# Constant carry-over in a segregation-broadened SiGe well

For $N$ deposited layers of nominal Ge fraction $x_0$, a constant carry-over probability $R$ gives

$$x_n=x_0(1-R^n)\quad(1\le n\le N),\qquad x_n=x_0(1-R^N)R^{\,n-N}\quad(n>N).$$

This page examines the word "constant". It replaces a fixed $R$ by a fixed probability per possible Ge–Si swap. The case is a Si$_{1-x_0}$Ge$_{x_0}$ well with $x_0=$ 0.25, $N=$ 40 monolayers and $R=$ 0.5, grown on Si and capped with Si.

## Where the assumption enters

Conventions:

- Layer $n$ arrives with Ge fraction $f_n$, where $f_n=x_0$ for $1\le n\le N$ and $f_n=0$ in the cap.
- After layer $n$ has exchanged atoms with layer $n-1$, its Ge fraction is $\theta_n$. The substrate gives $\theta_0=0$.
- Layer $n$ exchanges once more, with layer $n+1$, and is then frozen at its final fraction $x_n$.

The constant-$R$ model moves an amount $R\,\theta_{n-1}$ of Ge up into layer $n$:

$$\theta_n=f_n+R\,\theta_{n-1},\qquad x_n=(1-R)\,\theta_n .$$

In the well this gives $\theta_n=x_0(1-R^n)/(1-R)$, and in the cap $\theta_n=R^{\,n-N}\theta_N$. Multiplication by $1-R$ produces the profile at the top of the page.

The assumption sits in the term $R\,\theta_{n-1}$, which does not contain $f_n$. Each layer has a fixed number of sites, so a net transfer of one Ge atom upward must send one Si atom downward. If the arriving atoms are placed at random, a Ge atom lies under a Si atom with probability $\theta_{n-1}(1-f_n)$. To move $R\,\theta_{n-1}$, each such pair must swap with probability $R/(1-f_n)$. Constant $R$ therefore implies a swap probability of 0.667 in the well and 0.5 in the cap.

## Dropping it: a constant probability per pair

Now take these premises:

1. Arriving atoms are placed at random with respect to the layer below.
2. Each vertical pair with Ge below and Si above swaps once with probability $R$.
3. No other pair changes the composition of the two layers.

The cap arrives as pure Si, so there both models carry the same fraction $R$. This fixes the meaning of $R$ in the comparison. The balance becomes

$$\theta_n=f_n+R(1-f_n)\,\theta_{n-1},\qquad x_n=\bigl[1-R(1-f_{n+1})\bigr]\theta_n .$$

The final composition of a layer depends on the layer that covers it. Define the carry-over fraction inside the well,

$$q=R(1-x_0),$$

which is 0.375 here. Starting from $\theta_0=0$, the recursion sums to

$$\theta_n=x_0\,\frac{1-q^n}{1-q}\qquad(1\le n\le N).$$

Layers $1$ to $N-1$ are covered by SiGe and keep the fraction $1-q$ of their Ge:

$$x_n=x_0(1-q^n)\qquad(1\le n\le N-1).$$

Layer $N$ is covered by Si and keeps the smaller fraction $1-R$. From there on each layer passes on the fraction $R$:

$$x_n=x_0\,\frac{(1-R)(1-q^N)}{1-q}\,R^{\,n-N}\qquad(n\ge N).$$

The trailing decay length is still $d/\ln(1/R)$, with $d$ the monolayer spacing in the cap. For this well it is 1.44 monolayers in both models. What changes is the amplitude of the tail.

## The first correction

The ratio of the new tail to the constant-$R$ tail is the same for every $n\ge N$:

$$A=\frac{1-R}{1-R(1-x_0)}\;\frac{1-q^N}{1-R^N}.$$

Expand at fixed $R$ and $N$ for small $x_0$. The first factor gives $1-x_0R/(1-R)$. In the second, $q^N=R^N(1-Nx_0+\dots)$. Together,

$$A=1-x_0\left[\frac{R}{1-R}-\frac{N R^N}{1-R^N}\right]+O(x_0^2).$$

Two checks follow from this form:

- **One layer.** For $N=1$ the bracket vanishes. A single SiGe layer between Si layers never has Ge arriving on Ge, so the two models agree.
- **Sign.** For $N>1$ and $0<R<1$, the sum $(1-R^N)/(1-R)=1+R+\dots+R^{N-1}$ exceeds $N R^{N-1}$. The bracket is then positive, and the correction lowers the tail.

At the leading edge the correction has the opposite sign. For $n\le N-1$,

$$\Delta x_n=x_0\,(R^n-q^n)=x_0R^n\bigl[1-(1-x_0)^n\bigr]= n\,x_0^2R^n+O(x_0^3).$$

Less Ge is carried forward while the well grows, so more of it stays in the first layers.

## Size in this well

Here $R^N$ is 9.09 × 10⁻¹³, and the terms containing it do not affect the digits printed below. With $u=x_0R/(1-R)$, the amplitude ratio reduces to $A=1/(1+u)$.

- The first-order correction lowers the tail by 25 %.
- The full pair model lowers it by 20 %.
- The difference comes from the higher orders, which sum to $u^2/(1+u)$, or 5 percentage points.

The plot below shows how far the tail is lowered relative to constant $R$, as a function of $x_0$ at fixed $R=$ 0.5 and $N=$ 40, with this well marked at $x_0=$ 0.25. The first-order line and the full pair model start with the same slope, and the first-order line overestimates the lowering by a growing amount as $x_0$ increases.

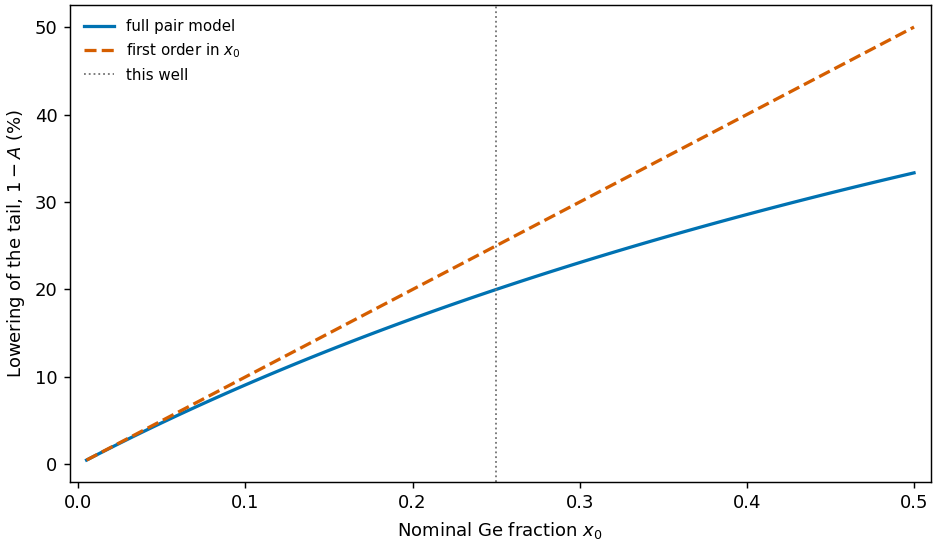

| Layer $n$ | $x_n$, constant $R$ | $x_n$, constant pair probability |
|---|---|---|
| $1$ | 0.125 | 0.156 |
| $2$ | 0.188 | 0.215 |
| $3$ | 0.219 | 0.237 |
| $N-1$ | 0.250 | 0.250 |
| $N$ | 0.250 | 0.200 |
| $N+1$ | 0.125 | 0.100 |
| $N+2$ | 0.0625 | 0.0500 |

In the pair model the drop begins in layer $N$ itself, because that layer is the first to be covered by pure Si.

The Ge content of the cap is $R\,\theta_N$. It falls from 0.250 to 0.200 monolayers of Ge. Layer $N$ loses a further 0.0500 monolayers. Both models conserve the deposited amount $Nx_0$, so the combined loss of 0.100 monolayers reappears as the gain in layers $1$ to $N-1$.

## What this means for a fit

**Tail slope.** The slope of $\ln x_n$ in the cap gives $\ln R$ in both models. Dropping the assumption does not change an $R$ obtained this way.

**Tail height.** Suppose the pair model holds, but the tail is fitted with the constant-$R$ formula at known $N$ and $R$. The fit returns a nominal fraction $Ax_0$, which is 0.200 instead of 0.25. If $x_0$ is held fixed and the interface position is fitted instead, the tail appears displaced toward the substrate by

$$\delta=\frac{\ln(1/A)}{\ln(1/R)}$$

monolayers, here 0.322.

**Comparing the two edges.** In the pair model the deficit $x_0-x_n=x_0q^n$ shrinks by a factor $q$ per layer at the leading edge, while the tail shrinks by a factor $R$ per layer. Their ratio is

$$\frac{q}{R}=1-x_0 .$$

The constant-$R$ model gives a ratio of 1. The two edges together therefore distinguish the models, which the tail slope alone cannot do.